Closed-form ringdown with linear and nonlinear damping

1. Statement

Premises. One vibration mode of a micro- or nanomechanical resonator has displacement x(t) and moves freely after its drive is switched off at t = 0. Per unit effective mass it obeys

x″ + γ x′ + η x² x′ + ω0² x + α x³ = 0.   (1)

Primes denote time derivatives. The constants satisfy ω0 > 0, γ > 0 and η > 0, while α is real. The linear damping rate γ has the unit 1/s, the nonlinear damping coefficient η the unit 1/(m² s), and the cubic stiffness coefficient α the unit 1/(m² s²). Equation (1) contains no fluctuating force.

Conventions. Amplitude a ≥ 0 and phase φ are defined by

x = a cos θ,  x′ = −a ω0 sin θ,  θ = ω0 t + φ,   (2)

so that a² = x² + (x′/ω0)². The initial values are a(0) = a0 > 0 and φ(0) = φ0. Damping and cubic stiffness are weak in the following sense: with a small number ε and fixed numbers g, h, k,

γ = ε ω0 g,  η a0² = ε ω0 h,  α a0² = ε ω0² k.   (3)

Result. To leading order in ε, on times with ε ω0 t ≤ L for any fixed L,

a²(t) = a0² exp(−γt) / [1 + β (1 − exp(−γt))],  β = η a0²/(4γ),   (4)

φ(t) = φ0 + [3α/(2 ω0 η)] ln[1 + β (1 − exp(−γt))].   (5)

The cubic stiffness shifts the phase and leaves the leading-order amplitude law unchanged.

Inverse form. The time at which the amplitude (4) has fallen from a0 to a1, with 0 < a1 < a0, is

t1 = (1/γ) ln[(a0²/a1² + β)/(1 + β)].   (6)

2. Proof

Step 1: exact equations for amplitude and phase.

Write (1) as x″ + ω0² x = f, with

f = −γ x′ − η x² x′ − α x³.   (7)

The two relations in (2) must be compatible. Differentiating x = a cos θ gives

x′ = a′ cos θ − a (ω0 + φ′) sin θ.

This equals −a ω0 sin θ if and only if

a′ cos θ − a φ′ sin θ = 0.   (8)

Differentiating the second relation in (2) gives

x″ = −a′ ω0 sin θ − a ω0 (ω0 + φ′) cos θ.

Adding ω0² x = ω0² a cos θ cancels the term that contains ω0² and leaves −ω0 (a′ sin θ + a φ′ cos θ). The equation of motion therefore becomes

a′ sin θ + a φ′ cos θ = −f/ω0.   (9)

Multiply (8) by cos θ and (9) by sin θ and add. Then multiply (8) by −sin θ and (9) by cos θ and add. Since sin²θ + cos²θ = 1, the results are

a′ = −(f/ω0) sin θ,  a φ′ = −(f/ω0) cos θ.   (10)

No approximation has been made so far.

Step 2: insertion of the forces.

With (2), the force per unit mass (7) is

f = γ a ω0 sin θ + η a³ ω0 cos²θ sin θ − α a³ cos³θ.

Inserting this in (10), and dividing the phase equation by a, gives

a′ = −γ a sin²θ − η a³ cos²θ sin²θ + (α a³/ω0) cos³θ sin θ,   (11)

φ′ = −γ sin θ cos θ − η a² cos³θ sin θ + (α a²/ω0) cos⁴θ.   (12)

The right-hand sides are polynomials in a and periodic in θ with period 2π.

Step 3: why averaging is permitted.

Introduce the dimensionless time s = ω0 t and amplitude A = a/a0. By (3), equations (11) and (12) become

dA/ds = ε [−g A sin²θ − h A³ cos²θ sin²θ + k A³ cos³θ sin θ],

dφ/ds = ε [−g sin θ cos θ − h A² cos³θ sin θ + k A² cos⁴θ],

with θ = s + φ. This is the standard form of the first-order averaging theorem for periodic systems: the rates are proportional to ε, smooth in A and φ, and periodic in s. The theorem states that the solution of the averaged equations with the same initial data differs from the solution of the full equations by a quantity of order ε for 0 ≤ εs ≤ L, provided that the averaged solution stays in a bounded region. Step 4 verifies this last condition.

Step 4: the averages.

Averaging over s at fixed A and φ is the same as averaging over θ from 0 to 2π. Denote this average by ⟨ ⟩. The required values follow from trigonometric identities:

sin²θ = (1 − cos 2θ)/2, hence ⟨sin²θ⟩ = 1/2.

cos²θ sin²θ = (sin² 2θ)/4 = (1 − cos 4θ)/8, hence ⟨cos²θ sin²θ⟩ = 1/8.

cos⁴θ = 3/8 + (cos 2θ)/2 + (cos 4θ)/8, hence ⟨cos⁴θ⟩ = 3/8.

sin θ cos θ is the derivative of (sin²θ)/2, and cos³θ sin θ is the derivative of −(cos⁴θ)/4. Both antiderivatives are periodic, so both averages vanish.

Equations (11) and (12) thereby reduce to

a′ = −(γ/2) a − (η/8) a³,   (13)

φ′ = 3α a²/(8 ω0).   (14)

From here on, a and φ denote the averaged solution. Equation (13) makes a decrease, so 0 < A ≤ 1. Equation (14) then limits the magnitude of the phase change to at most 3|k|L/8 on the stated interval. The solution stays in a bounded region, as the theorem requires.

An energy balance gives the same amplitude equation. To leading order the energy per unit mass is E = ω0² a²/2. Its mean loss rate is

⟨γ x′² + η x² x′²⟩ = γ ω0² a²/2 + η ω0² a⁴/8.

Setting dE/dt = ω0² a a′ equal to minus this rate, and dividing by ω0² a, reproduces (13).

Step 5: solution for the amplitude.

Let u = a². Since u′ = 2a a′, equation (13) becomes

u′ = −γ u − (η/4) u².   (15)

This is a Bernoulli equation. Its right-hand side is smooth and vanishes at u = 0. By uniqueness, a solution that starts at u = a0² > 0 cannot reach zero at a finite time. The reciprocal w = 1/u therefore exists throughout, and

w′ = −u′/u² = γ w + η/4.

The shifted variable w + η/(4γ) has derivative γ [w + η/(4γ)], so it grows exponentially:

1/a² + η/(4γ) = [1/a0² + η/(4γ)] exp(γt).   (16)

Multiply by a0² and use β = η a0²/(4γ):

a0²/a² = (1 + β) exp(γt) − β = exp(γt) [1 + β (1 − exp(−γt))].

Taking the reciprocal gives (4). Setting a = a1 in the first equality and solving for exp(γt) gives exp(γt1) = (a0²/a1² + β)/(1 + β), whose logarithm is (6).

Step 6: solution for the phase.

Let D(t) = 1 + β (1 − exp(−γt)). Then

D′/D = βγ exp(−γt)/D = βγ a²/a0² = η a²/4.

Hence a² = (4/η) D′/D. Equation (14) becomes φ′ = [3α/(2 ω0 η)] D′/D. Integrating from 0 to t, with D(0) = 1, gives (5). This completes the proof.

3. Consequences of the averaged law

Amplitude-dependent decay rate. Dividing (15) by −u gives the logarithmic decay rate of a²:

−d(ln a²)/dt = γ + η a²/4.   (17)

The two contributions are equal at the crossover amplitude ac = 2 √(γ/η), and β = (a0/ac)². Above ac nonlinear damping removes energy faster than linear damping. Below ac the order is reversed.

Limits in the damping coefficients. For η → 0 at fixed γ, β tends to zero and (4) becomes a² = a0² exp(−γt). For γ → 0 at fixed η and t, the ratio [1 − exp(−γt)]/γ tends to t, and (4) becomes

a² = a0²/(1 + η a0² t/4).

Purely nonlinear damping thus gives an algebraic decay.

Late part of the ringdown. As t → ∞ in (4), the product a² exp(γt) tends to a0²/(1 + β). The late decay is that of a linearly damped mode with initial amplitude a0/√(1 + β).

Bound independent of the initial amplitude. For t > 0, omitting the positive term 1 from the denominator of (4) enlarges the fraction. Therefore

a²(t) < ac²/[exp(γt) − 1].   (18)

The right-hand side is approached as a0 → ∞ at fixed t in the averaged law.

Determining both damping coefficients. Let S0 be the logarithmic decay rate of a² at t = 0. By (17), S0 = γ + η a0²/4, and the rate tends to γ at late times. Hence the late slope gives γ, and

η = 4 (S0 − γ)/a0².

This step requires an absolute calibration of a0. If the displacement scale is multiplied by an unknown factor, the inferred η is divided by the square of that factor, while γ and β are unchanged.

4. Numerical illustration: a carbon nanotube resonator at 0.1 K

Consider a model nanotube mode with assumed effective mass m = 10⁻²⁰ kg and assumed frequency ω0/(2π) = 50 MHz. The assumed damping parameters are γ = 3000 1/s and η = 2000 1/(nm² s), and the assumed cubic coefficient is α = 10¹¹ 1/(nm² s²). The mode is released from rest at a0 = 5 nm, so φ0 = 0. All results below belong to this model.

The three small ratios of the averaging premise are

γ/ω0 = 9.55 × 10⁻⁶,
η a0²/ω0 = 1.59 × 10⁻⁴,
|α| a0²/ω0² = 2.53 × 10⁻⁵.

The nonlinear damping parameter is β = 4.17, and the crossover amplitude is ac = 2.45 nm. The release amplitude lies above the crossover. By (17), the logarithmic decay rate of a² starts at 15500 1/s and falls towards γ.

Equation (4) gives the amplitudes below. The last value in each line is a0 exp(−γt/2), the amplitude with η set to zero.

t = 0.1 ms: a = 2.98 nm; linear damping alone: 4.30 nm
t = 0.3 ms: a = 1.71 nm; linear damping alone: 3.19 nm
t = 1 ms: a = 0.501 nm; linear damping alone: 1.12 nm

At t = 1 ms, equation (5) gives an accumulated phase shift of 0.382 rad.

Temperature sets a reference level for this noise-free decay. Take a harmonic mode with the same m and ω0 in classical thermal equilibrium. Its energy is m ω0² a²/2, and equipartition assigns it the mean value kB T. The root-mean-square thermal amplitude is therefore

aT = √[2 kB T/(m ω0²)] = 0.0529 nm.

The use of classical statistics can be checked against the quantum mean energy (ħω0/2) coth[ħω0/(2 kB T)], which includes the zero-point energy. At the stated temperature it exceeds kB T by the fraction 4.8 × 10⁻⁵.

Setting a1 = aT in (6) gives the time at which the noise-free amplitude reaches this thermal level:

tT = (1/γ) ln[(a0²/aT² + β)/(1 + β)] = 2.49 ms.

With linear damping alone the same level would be reached at (1/γ) ln(a0²/aT²) = 3.03 ms. In this model, nonlinear damping shortens the ringdown to the thermal level by 0.547 ms.

At what stage of the ringdown does nonlinear damping gain this time? The plot shows the noise-free amplitude (4) and the amplitude with η set to zero, both for a0 = 5 nm and γ = 3000 1/s, with η = 2000 1/(nm² s) in the first case. The curves separate early, when a is above or near ac, and then run almost parallel down to aT, so the lead gained at large amplitude is kept.

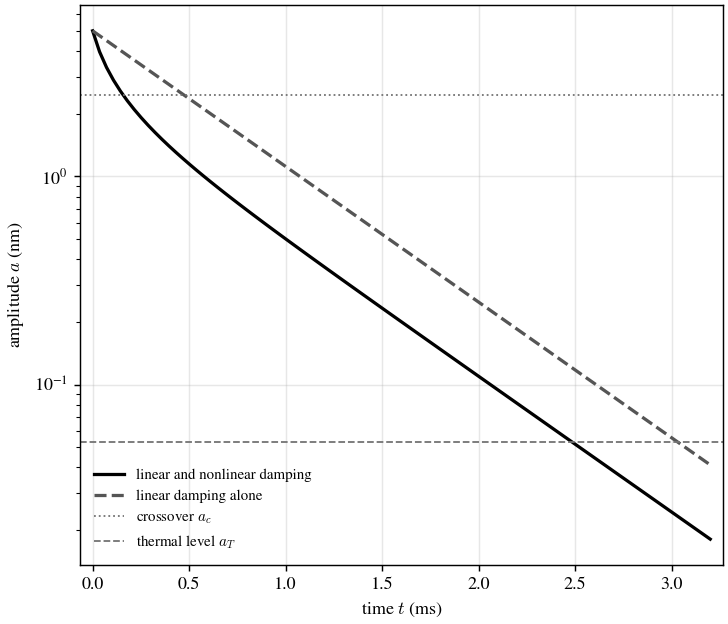

